# The electrostatic theorem and Berlin's binding regions

**1. What is assumed, and which sign the force has.** Two point nuclei of charges $Z_A,Z_B>0$ are clamped on the $z$ axis at $z_A<z_B$, with $R=z_B-z_A$. The $N$ electrons are nonrelativistic, and no external field acts. Atomic units are used: lengths in bohr ($a_0$), energies in hartree ($E_h$), forces in $E_h/a_0$. With $r_A$ and $r_B$ the distances of a point from the nuclei, the electronic Hamiltonian is

$$H=-\frac12\sum_i\nabla_i^2+\sum_{i<j}\frac1{r_{ij}}+\sum_i v(\mathbf r_i),\qquad v=-\frac{Z_A}{r_A}-\frac{Z_B}{r_B}.\tag{1}$$

Let $\psi$ be a normalized bound eigenstate, ground or excited, with $H\psi=E\psi$. We assume that $E$ is differentiable with respect to the nuclear positions, that $\psi$ and its gradient have square-integrable derivatives with respect to them, and that the electron density is bounded. The potential curve and the force are

$$U=E+\frac{Z_AZ_B}{R},\qquad F=-\frac{dU}{dR},$$

so $F>0$ drives the nuclei apart.

**2. Why the change of the wave function drops out.** Let $\lambda$ be a nuclear coordinate. Differentiating $E=\langle\psi|H|\psi\rangle$ and using the hermiticity of $H$ gives

$$\frac{\partial E}{\partial\lambda}=\langle\psi|\partial_\lambda H|\psi\rangle+2\,\mathrm{Re}\,\langle\partial_\lambda\psi|H|\psi\rangle .$$

By the eigenvalue equation the last term is $2E\,\mathrm{Re}\langle\partial_\lambda\psi|\psi\rangle=E\,\partial_\lambda\langle\psi|\psi\rangle$, which vanishes because the norm is fixed. What remains is the Hellmann–Feynman theorem,

$$\frac{\partial E}{\partial\lambda}=\langle\psi|\partial_\lambda H|\psi\rangle .\tag{2}$$

For a normalized trial function $\phi$ with mean energy $\bar E$, the norm condition still holds but the eigenvalue equation is unavailable. The same steps then leave a residual term:

$$\frac{\partial\bar E}{\partial\lambda}=\langle\phi|\partial_\lambda H|\phi\rangle+2\,\mathrm{Re}\,\langle\partial_\lambda\phi|(H-\bar E)|\phi\rangle .\tag{3}$$

**3. What is held fixed, and why the density suffices.** The derivative is taken at fixed Cartesian coordinates of the electrons. The kinetic energy and the electron repulsion in (1) then contain no nuclear coordinate, so $\partial_\lambda H=\sum_i\partial_\lambda v(\mathbf r_i)$. Since $|\psi|^2$ is symmetric under exchange of electrons, the $N$ terms contribute equally:

$$\frac{\partial E}{\partial\lambda}=\int\rho\,\partial_\lambda v\,d^3r,\qquad \rho(\mathbf r)=N\sum_{\text{spins}}\int|\psi(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)|^2\,d^3r_2\cdots d^3r_N .$$

Here $\rho\ge0$ is a number density. If $s$ is the distance from the axis, then $r_K^2=s^2+(z-z_K)^2$ for $K=A,B$, and $\partial(1/r_K)/\partial z_K=(z-z_K)/r_K^3$. The axial forces $F_K=-\partial U/\partial z_K$ are therefore

$$F_A=Z_A\int\rho\,\frac{z-z_A}{r_A^3}\,d^3r-\frac{Z_AZ_B}{R^2},\qquad F_B=Z_B\int\rho\,\frac{z-z_B}{r_B^3}\,d^3r+\frac{Z_AZ_B}{R^2}.\tag{4}$$

This is the electrostatic theorem: each nucleus feels the Coulomb force of the other nucleus and of a static charge cloud $-\rho$.

The singularity of $v$ adds no further term. Cut out a sphere of radius $\varepsilon$ that moves with the nucleus. For bounded $\rho$ its interior contributes at most of order $\int_0^\varepsilon r^{-2}r^2\,dr=\varepsilon$ to the force, and its moving surface at most of order $\varepsilon^{-1}\varepsilon^2$. Both vanish as $\varepsilon\to0$.

**4. Where the angles and the factor one half come from.** Let $\theta_A$ and $\theta_B$ be the interior angles, at $A$ and at $B$, of the triangle formed by the nuclei and the field point. Each is measured from the direction toward the other nucleus:

$$\cos\theta_A=\frac{z-z_A}{r_A},\qquad\cos\theta_B=\frac{z_B-z}{r_B}.$$

The electronic pull on nucleus $K$ toward its partner is $Q_K=Z_K\int\rho\cos\theta_K\,r_K^{-2}\,d^3r$, and (4) becomes

$$F_A=Q_A-\frac{Z_AZ_B}{R^2},\qquad F_B=\frac{Z_AZ_B}{R^2}-Q_B .$$

Now stretch the molecule about its midpoint, with $z_A=-R/2$ and $z_B=R/2$. Each nucleus moves by half of $dR$, so the chain rule gives $F=\tfrac12(F_B-F_A)$. Hence

$$\boxed{-\frac{dU}{dR}=\frac{Z_AZ_B}{R^2}-\frac12\int\rho f\,d^3r,\qquad f=\frac{Z_A\cos\theta_A}{r_A^2}+\frac{Z_B\cos\theta_B}{r_B^2}}\tag{5}$$

Berlin's function $f$ is fixed by the nuclear charges and positions. The electronic state enters through $\rho$.

**5. Which part of this is convention.** Shifting both nuclei together translates the eigenstate and leaves $U$ unchanged. Thus $F_A+F_B=0$, which means $Q_A=Q_B$. Because $\partial_{z_A}v+\partial_{z_B}v=-\partial_zv$, this statement is the same as $\int\rho\,\partial_zv\,d^3r=0$, the hypervirial relation $\langle[H,\hat P_z]\rangle=0$ for the total electron momentum.

It follows that $wQ_A+(1-w)Q_B$ gives the same total pull for any weight $w$, although its integrand depends on $w$. For $w=1$, for example, the integrand changes sign on the plane through $A$ perpendicular to the axis. The regions defined below belong to the convention $w=\tfrac12$, which treats the nuclei alike. The total force does not depend on that choice.

**6. What "binding" means.** Since $\rho\ge0$, density where $f>0$ lowers $F$, and density where $f<0$ raises it. These are the *binding* and *antibinding* regions. Separating their contributions gives

$$F=\frac{Z_AZ_B}{R^2}-I_++I_-,\qquad I_+=\frac12\int_{f>0}\rho f\,d^3r,\qquad I_-=\frac12\int_{f<0}\rho\,|f|\,d^3r .\tag{6}$$

In the slab $z_A<z<z_B$ both cosines are positive, so the whole slab is binding. Density beyond a nucleus pulls both nuclei in the same axial direction. It is antibinding where its axial pull on the nearer nucleus is the stronger one.

The nuclei attract each other when $I_+-I_-$ exceeds $Z_AZ_B/R^2$, and $U$ is stationary when the two are equal. This is a statement about the force at one separation. The energy needed to separate the nuclei, $U(\infty)-U(R)=-\int_R^\infty F\,dR'$, involves the density at all larger separations as well.

**7. Which boundary closes.** Take $Z_A>Z_B$ and put $\kappa=\sqrt{Z_A/Z_B}>1$. Behind $B$, at $d=z-z_B>0$, the cosine of $\theta_B$ is negative, and

$$\cos\theta_A=\frac{d+R}{\sqrt{s^2+(d+R)^2}}\ \ge\ \frac{d}{\sqrt{s^2+d^2}}=|\cos\theta_B| .$$

There $f\le0$ requires $Z_A/r_A^2\le Z_B/r_B^2$, that is, $r_A\ge\kappa r_B$. Combining this with the triangle inequality $r_A\le r_B+R$ gives

$$r_B\le d_0=\frac{R}{\kappa-1}.\tag{7}$$

On the axis $f=Z_A/(d+R)^2-Z_B/d^2$, which is negative for $0<d<d_0$ and zero at $d_0$. The antibinding region behind the nucleus of lower charge is therefore bounded. Its boundary $f=0$ starts at that nucleus and closes on the axis at the distance $d_0$ behind it.

On the axis at a distance $d$ behind $A$, $f=-Z_A/d^2+Z_B/(d+R)^2$ is negative for every $d>0$. That antibinding region reaches to infinity. For equal charges the same argument applies on both sides, and neither boundary closes.

Only behind the nucleus of lower charge do the curves below cross zero, from antibinding to binding: at $d_0=R$ for $Z_A/Z_B=4$ and at $d_0$ = 2.41 $R$ for $Z_A/Z_B=2$. They show $f$ on the axis at a distance $d$ behind the nearer nucleus $K$, multiplied by $d^2/Z_K$ so that each starts at $-1$ and depends only on $d/R$ and the charge ratio. For equal charges the curve approaches zero from below, and behind the higher charge it stays lower still.

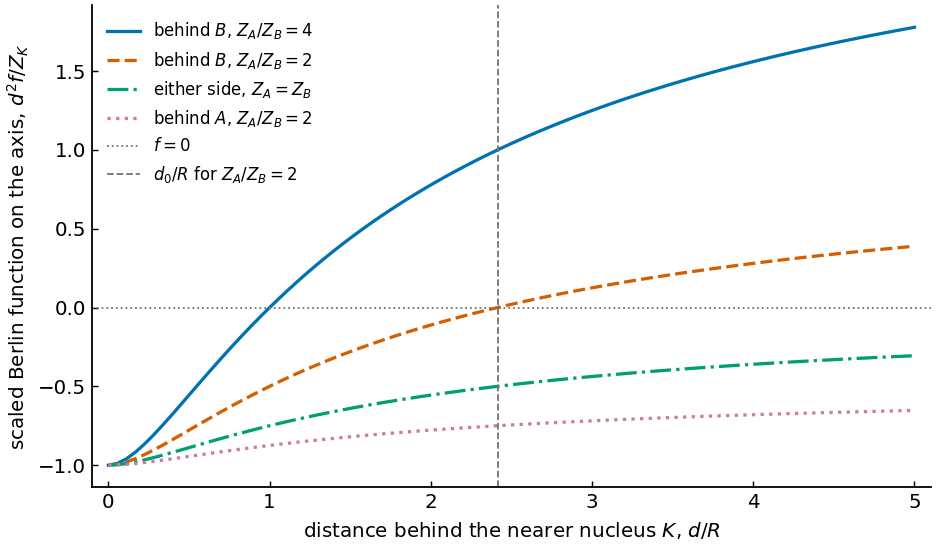

**8. The boundary for $\mathrm H_2^+$.** Set $Z_A=Z_B=1$ and introduce $\xi=(r_A+r_B)/R\ge1$ and $\eta=(r_A-r_B)/R$, with $|\eta|\le1$. Then $z=R\xi\eta/2$ and, with the upper sign for $A$,

$$r_{A,B}=\frac R2(\xi\pm\eta),\qquad\cos\theta_{A,B}=\frac{1\pm\xi\eta}{\xi\pm\eta},\qquad d^3r=\frac{\pi R^3}{4}(\xi^2-\eta^2)\,d\xi\,d\eta ,$$

where the azimuth has been integrated out. Putting the two terms of $f$ over a common denominator gives

$$f=\frac{8\,\xi\,G}{R^2(\xi^2-\eta^2)^3},\qquad G=\xi^2-3(\xi^2-1)\eta^2-\eta^4 .$$

For $\xi>1$, $G$ falls monotonically with $\eta^2$, from $\xi^2$ at $\eta=0$ to $-2(\xi^2-1)$ at $\eta^2=1$. Its single zero in $\eta^2$ is

$$\eta_0^2=\tfrac12\left[\sqrt{9(\xi^2-1)^2+4\xi^2}-3(\xi^2-1)\right],\tag{8}$$

and the binding region is $|\eta|<\eta_0$. As $\xi\to\infty$, $\eta$ becomes the cosine of the polar angle and $\eta_0^2\to\tfrac13$. The two boundary sheets thus approach cones of half-angle 54.7°.

A $\sigma$ state is independent of the azimuth, so inversion acts on it as $\eta\to-\eta$. The $\sigma_g$ function is even in $\eta$ and the $\sigma_u$ function is odd. Both densities are even, and (6) becomes

$$I_+=2\pi R\int_1^\infty\! d\xi\int_0^{\eta_0}\!\frac{\rho\,\xi\,G}{(\xi^2-\eta^2)^2}\,d\eta,\qquad I_-=-2\pi R\int_1^\infty\! d\xi\int_{\eta_0}^{1}\!\frac{\rho\,\xi\,G}{(\xi^2-\eta^2)^2}\,d\eta .\tag{9}$$

**9. Numerical illustration: the lowest $\sigma_g$ and $\sigma_u$ states.** Take $R$ = 3 bohr and represent each state by

$$\phi=e^{-p(\xi-1)}\sum_{j,k=0}^{3}c_{jk}\,(\xi-1)^j\,\eta^{2k+\ell},$$

with real coefficients, $\ell=0$ for $\sigma_g$ and $\ell=1$ for $\sigma_u$. The exponent has the assumed value $p$ = 2, and the numbers below are those of this basis. In these coordinates $v=-4\xi/[R(\xi^2-\eta^2)]$, and the mean energy is

$$\bar E=\frac1S\left(\frac{2T}{R^2}-\frac{4W}{R}\right),$$

$$T=\iint\left[(\xi^2-1)(\partial_\xi\phi)^2+(1-\eta^2)(\partial_\eta\phi)^2\right]d\xi\,d\eta,$$

$$W=\iint\xi\,\phi^2\,d\xi\,d\eta,\qquad S=\iint(\xi^2-\eta^2)\,\phi^2\,d\xi\,d\eta .$$

Minimizing $\bar E$ over the coefficients is a generalized eigenvalue problem of order 16. Its lowest solution supplies the density $\rho=4\phi^2/(\pi R^3S)$ for (9).

The slope of the energy gives a second route to the force. At fixed coefficients $T$, $W$ and $S$ do not contain $R$, and $\bar E$ is stationary with respect to the coefficients. With $\bar U=\bar E+1/R$ it follows that

$$-\frac{d\bar U}{dR}=\frac1{R^2}+\frac4S\left(\frac{T}{R^3}-\frac{W}{R^2}\right).\tag{10}$$

| Quantity (atomic units) | $\sigma_g$ | $\sigma_u$ |
|---|---|---|
| Energy $\bar U$ | -0.5776 | -0.3681 |
| Probability in the binding region | 0.713 | 0.450 |
| Binding pull $I_+$ | 0.3492 | 0.3051 |
| Antibinding pull $I_-$ | 0.2039 | 0.3126 |
| Nuclear repulsion $1/R^2$ | 0.1111 | 0.1111 |
| Force from the density, (6) | -0.0343 | 0.1186 |
| Force from the slope, (10) | -0.0342 | 0.1186 |

The difference between the last two rows is the residual term of (3). Its larger magnitude for the two states is about 3 × 10⁻⁵ $E_h/a_0$.

Both states share the same $f$ and the same regions. In $\sigma_g$ the net pull $I_+-I_-$ exceeds the nuclear repulsion, and the nuclei attract each other. The $\sigma_u$ state has its nodal plane $\eta=0$ inside the binding region, a smaller probability in that region and a larger antibinding pull. Its two electronic contributions cancel to within a tenth of $I_+$, with $I_-$ the larger, so at this separation the nuclei repel each other more strongly than two bare protons.